Carrier heat conduction in energy-transport simulation with τ ∝ E^r

Student: In the energy equation of my device simulation I set the heat conductivity of the electrons to κ = (5/2)(k/q)²σT. An ideal gas carries the enthalpy 5kT/2 per particle, so the 5/2 looks safe. Why should the scattering law enter?

Lecturer: Because κ depends on how the flux is spread over energy, and the relaxation time τ(E) shapes that spread. For a power law τ ∝ E^r, the matrix that links the particle flux and the energy flux to their two driving forces obeys

L11 : L12 : L22 = 1 : (5/2 + r)kT : (5/2 + r)(7/2 + r)(kT)²

and the heat conductivity follows as

κ = (5/2 + r)(k/q)²σT, for r > −5/2.

Your factor is the case r = 0.

Student: Then I want the premises before the algebra.

Lecturer: There are four.

(P1) The electrons obey the steady semiclassical Boltzmann equation in a parabolic, isotropic band with uniform mass m. The kinetic energy is E = p²/2m, measured from the band edge Ec(x). Everything varies along x alone, there is no magnetic field, and a prime means d/dx.

(P2) Split the occupation f into a part even in the momentum p and a part f1 odd in p. The even part is a nondegenerate Maxwellian,

f0 = exp[(μ − E)/kT].

Here T(x) is the carrier temperature, and μ(x) is the chemical potential measured from Ec(x).

(P3) Collisions keep even functions of p even and odd ones odd. They remove the odd part at the rate 1/τ:

(collision term, odd part) = −f1/τ(E), with τ(E) = τ0 (E/E0)^r.

E0 is a fixed reference energy, and τ0 does not depend on E.

(P4) r > −5/2. The integrals will show why.

The elementary charge is q > 0, so an electron has charge −q. The force on it is F = −Ec′.

STEP 1: THE ODD PART OF THE DISTRIBUTION

Student: I expect you to expand in small gradients now and drop the second order.

Lecturer: No expansion is needed. The Boltzmann equation reads

v_x ∂f/∂x + F ∂f/∂p_x = collision term.

The factor v_x is odd in p, and so is the derivative ∂/∂p_x. The left side therefore turns even functions into odd ones and odd ones into even ones. Collecting the odd terms gives

v_x ∂f0/∂x + F ∂f0/∂p_x = −f1/τ.

This is the odd half of the equation under P2 and P3, with nothing dropped.

Student: Then differentiate f0. Both μ and T depend on x.

Lecturer: At fixed p,

∂f0/∂x = f0 [ (μ/kT)′ + E T′/(kT²) ].

For the momentum derivative, ∂E/∂p_x = v_x, so

F ∂f0/∂p_x = −F v_x f0/kT.

Insert both and solve for f1:

f1 = (τ v_x f0/kT) [ F − T(μ/T)′ − E T′/T ].

The bracket has a term without E and a term proportional to E. That suggests two driving forces:

A1 = F − T(μ/T)′
A2 = −T′/T

f1 = (τ v_x f0/kT)(A1 + E A2).

STEP 2: THE FLUXES

Student: Which energy flux do you mean, kinetic or total?

Lecturer: Kinetic energy, for now. Let j be the particle flux and w the flux of kinetic energy, both along x. With two spin states,

j = ∫ (2 d³p/h³) v_x f
w = ∫ (2 d³p/h³) v_x E f.

The even part f0 drops out of both, since v_x f0 is odd and integrates to zero. Putting in f1 gives

j = L11 A1 + L12 A2
w = L21 A1 + L22 A2

L_ij = (1/kT) ∫ (2 d³p/h³) τ v_x² E^(i+j−2) f0.

The indexes enter through the sum i + j, so L21 = L12.

STEP 3: THE INTEGRALS

Student: That is a three-dimensional integral with v_x² in it. How does it become a gamma function?

Lecturer: In two moves. First, τ, E and f0 depend on the size of p alone. On a sphere of constant energy the averages of v_x², v_y² and v_z² are equal and add up to v² = 2E/m. So v_x² may be replaced by 2E/(3m).

Second, d³p becomes 4πp² dp, and p² dp is proportional to √E dE. Write x̂ = E/kT for the scaled energy. The density is n = ∫ (2 d³p/h³) f0, because f1 integrates to zero. For any function G of energy,

∫ (2 d³p/h³) G f0 = [n/Γ(3/2)] ∫ x̂^(1/2) e^(−x̂) G dx̂,

with x̂ running from 0 to ∞. The factor in front is right because G = 1 must return n.

Student: And G here is τ · 2E/(3m) · E^a with a = i + j − 2.

Lecturer: Yes. Count the powers of x̂: 1/2 from the density of states, 1 from v_x², r from τ and a from the energy weight. The factors of kT come out in front:

L_ij = (n/kT) · (2τ0/3m) · (kT/E0)^r · (kT)^(1+a) · Γ(5/2 + r + a)/Γ(3/2).

With (3/2)Γ(3/2) = Γ(5/2) this becomes

L_ij = (nτ0/m)(kT/E0)^r (kT)^a Γ(5/2 + r + a)/Γ(5/2).

As a check, r = 0 and a = 0 give L11 = nτ0/m, the Drude result.

Student: Where does r > −5/2 come from?

Lecturer: From slow electrons. Near x̂ = 0 the integrand of L11 behaves as x̂^(3/2 + r), and its integral is finite when 3/2 + r > −1. That is P4. The other two coefficients carry more powers of x̂, so they are then finite as well.

STEP 4: THE RATIOS

Lecturer: Abbreviate s = 5/2 + r, so s > 0. Integration by parts gives

∫ x̂^s e^(−x̂) dx̂ = [−x̂^s e^(−x̂)] + s ∫ x̂^(s−1) e^(−x̂) dx̂.

The boundary term vanishes at both ends because s > 0. Hence Γ(s + 1) = sΓ(s), and a second use gives Γ(s + 2) = s(s + 1)Γ(s). Therefore

L12/L11 = s kT = (5/2 + r)kT
L22/L11 = s(s + 1)(kT)² = (5/2 + r)(7/2 + r)(kT)².

The prefactor with τ0, m and E0 has cancelled. The exponent r is all that remains of the scattering.

STEP 5: ELECTRICAL AND HEAT CONDUCTIVITY

Student: Then κ is L22/T. Set A1 = 0, apply a temperature gradient and read off the energy flux.

Lecturer: With A1 = 0 the particle flux is j = L12 A2, which is not zero. Your energy flux would include energy carried along by a net stream of electrons. The heat conductivity is defined at zero particle flux.

Student: What about σ?

Lecturer: That one is taken at uniform T and μ. An electric field ℰ exerts the force F = −qℰ, so A1 = −qℰ and A2 = 0. The electric current density is −qj = q²L11ℰ, and

σ = q²L11.

Now set j = 0. The first flux equation gives

A1 = −(L12/L11)A2 = s kT′.

Put this into the second:

w = (L22 − L12²/L11)A2 = −(1/T)(L22 − L12²/L11)T′.

Student: But w is kinetic energy. Heat should be counted from the Fermi level.

Lecturer: The heat flux is the energy flux minus the electrochemical potential times the particle flux. That is (w + Ec j) − (Ec + μ)j = w − μj. At j = 0 it equals w, so the choice of energy zero has no effect on κ. Reading off the coefficient of −T′,

κ = (1/T)(L22 − L12²/L11)
  = (L11/T)(kT)² [s(s + 1) − s²]
  = s k²T L11.

With L11 = σ/q²,

κ = (5/2 + r)(k/q)²σT.

Your shortcut L22/T would have given s(s + 1)k²T L11, which is too large by the factor s + 1 = 7/2 + r.

Student: If no electrons flow on balance, what carries the heat?

Lecturer: Put A1 = s kT′ back into f1:

f1 = −τ v_x (T′/T)(E/kT − s) f0.

Electrons with E > s kT stream toward the cold side, and those with E < s kT stream toward the hot side. The numbers cancel and the energies do not. That counterflow is the conducted heat.

Step 5 in a picture: the particle flux and the kinetic energy flux per unit of E/kT, at j = 0 and for r = −1/2, with energy counted in kT and the common prefactor left out. Positive values point toward the cold side, and both curves change sign at E = s kT. The two areas under the particle curve cancel, while for the energy the positive area is the larger one.

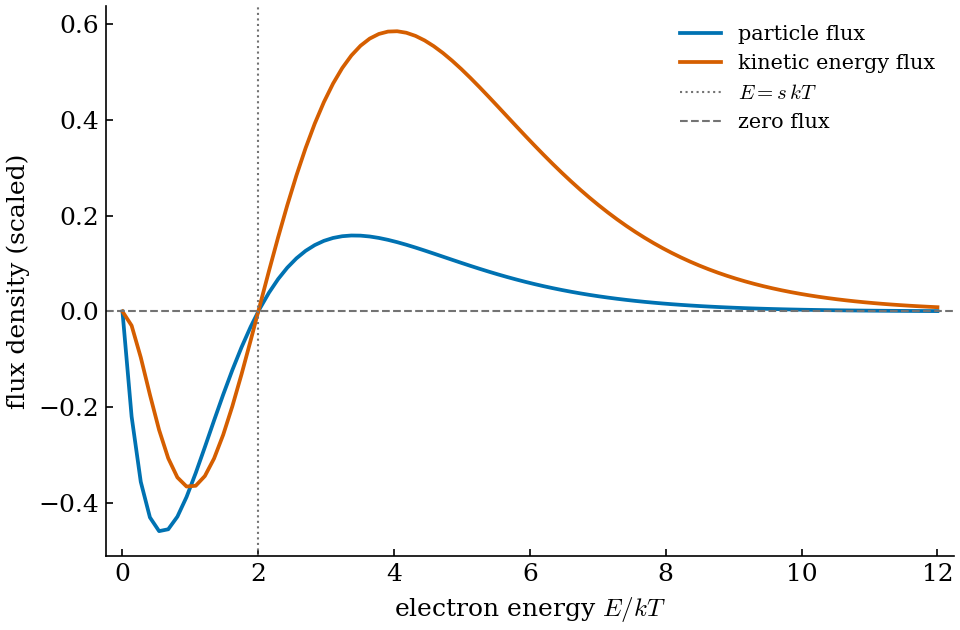

STEP 6: BACK TO THE ENTHALPY ARGUMENT

Student: I still hold that a moving gas carries 5kT/2 per particle.

Lecturer: Eliminate A1 in favour of j, this time with j not zero. From the first flux equation A1 = (j − L12 A2)/L11, so

w = (L12/L11)j + (L22 − L12²/L11)A2
w = (5/2 + r)kT j − κT′.

The energy carried per particle is (5/2 + r)kT. It equals 5kT/2 when r = 0. In that case, at uniform T, f1 is proportional to v_x f0. That is the first-order change of a Maxwellian shifted as a whole in momentum, which is the picture behind your enthalpy argument. With another r, the field displaces fast and slow electrons by different amounts, and the mean energy in the stream changes.

Student: So the same factor appears in the convected term and in κ.

Lecturer: Yes, and both must be changed together. Keeping 5/2 in one and 5/2 + r in the other describes two different scattering laws in one equation.

Student: My code has the particle flux as drift minus the gradient of nD. I see no such gradient in L11 A1 + L12 A2.

Lecturer: It is there. The Maxwellian gives n = Nc exp(μ/kT) with Nc = 2(2πmkT/h²)^(3/2), so

T(μ/T)′ = kT n′/n − (3/2)kT′.

Then

j = L11 [F − kT n′/n + (3/2)kT′ − (5/2 + r)kT′]
  = L11 [F − kT n′/n − (1 + r)kT′].

Define the mobility per unit force b = L11/n and D = b kT. For uniform τ0, b varies as T^r and D as T^(1+r). So nD′ = (1 + r)L11 kT′, and

j = n b F − (nD)′.

The matrix and your drift-diffusion form agree.

STEP 7: ACOUSTIC PHONONS

Student: For silicon I was told to use r = −1/2. Where does that come from?

Lecturer: From a model of acoustic phonon scattering with these premises. The electron energy shifts in proportion to the strain. The phonons have frequency ω = cQ at wavevector Q. Their mean number is kT_L/(ħω), taken large compared with 1, where T_L is the lattice temperature. The phonon energy is dropped from the energy balance of a collision.

The squared matrix element is proportional to Q²/ω times the phonon number, hence to Q²/ω² = 1/c². It does not depend on Q, so every final direction is equally likely. By the golden rule the scattering rate is then proportional to the density of final states at the same energy, which grows as √E. Hence τ ∝ E^(−1/2), and r = −1/2.

Student: P3 also demanded a specific form for the odd part.

Lecturer: It is met. Elastic scattering into all directions alike gives the collision term (f̄ − f)/τ, where f̄ is the average of f over the energy shell. The odd part averages to zero, which leaves −f1/τ. The Maxwellian f0 depends on energy alone, so its collision term is zero for any T. The carrier temperature may therefore differ from T_L in this model.

With r = −1/2,

L11 : L12 : L22 = 1 : 2kT : 6(kT)²
κ = 2(k/q)²σT.

STEP 8: NUMBERS

Student: Then give me hot electrons in a silicon layer.

Lecturer: Take an electron density of 10¹⁶ cm⁻³, a carrier temperature of 600 K and a uniform lattice temperature of 300 K. The band is a model: one isotropic valley with an assumed mass of 1.0 free-electron mass. The relaxation time is an assumed τ0 = 0.5 ps at E0 = kT_L. The results belong to this model of acoustic scattering.

Student: Is it nondegenerate?

Lecturer: The largest value of f0 is n/Nc = 1.4 × 10⁻⁴, reached at E = 0. The Fermi function with the same μ is f0/(1 + f0), so the Maxwellian exceeds it by the relative amount f0, which is at most 1.4 × 10⁻⁴.

Now the conductivity. For r = −1/2,

L11 = (nτ0/m)(T_L/T)^(1/2) Γ(2)/Γ(5/2).

The mobility σ/(qn) is 468 cm²/(V s), and σ = 74.9 S/m. The matrix ratios are L12/L11 = 103 meV and L22/L11 = 1.60 × 10⁴ meV². The heat conductivity is

κ = 2(k/q)²σT = 6.68 × 10⁻⁴ W/(m K).

Student: Could I have used the thermal conductivity of silicon from a table?

Lecturer: The compiled value is 130 W/(m K) (Ioffe Institute, temperature not stated). It is 1.95 × 10⁵ times the κ of this model. In the energy equation of the electrons it would multiply their conducted heat by that factor.

Student: And a temperature gradient?

Lecturer: Let T rise by 0.1 K per nm at this point, with uniform density and no particle flux. The conducted heat is κT′ = 6.68 W/cm², directed toward the cold side. The flux formula of Step 6 with j = 0 and n′ = 0 requires F = (1 + r)kT′ = kT′/2. This force points toward the hot side and corresponds to a field of magnitude 43.1 V/cm.

Student: One objection remains. You never assumed small gradients, yet f0 + f1 must not become negative.

Lecturer: For r = −1/2 the mean free path ℓ = vτ = τ0(2E0/m)^(1/2) does not depend on energy. Here it is 47.7 nm. The counterflow formula gives

|f1|/f0 ≤ ℓ (T′/T) |E/kT − 2|.

With ℓT′/T = 0.00795, this stays below 1 up to E = 128kT. The energies above that limit supply a fraction 3.2 × 10⁻⁵⁰ of the integral for κ, so the result of the example does not rest on them.

Student: What does κ do if the electrons heat up further while the lattice stays as it is?

Lecturer: At fixed n and T_L, σ varies as T^r, so κ varies as T^(1+r). For acoustic scattering that is √T: the mobility falls, and the explicit factor T in κ outweighs the fall. Between 300 K and 600 K, κ grows by the factor 1.41. In your energy equation, set the convected energy per electron to 2kT and the heat conductivity to 2(k/q)²σT.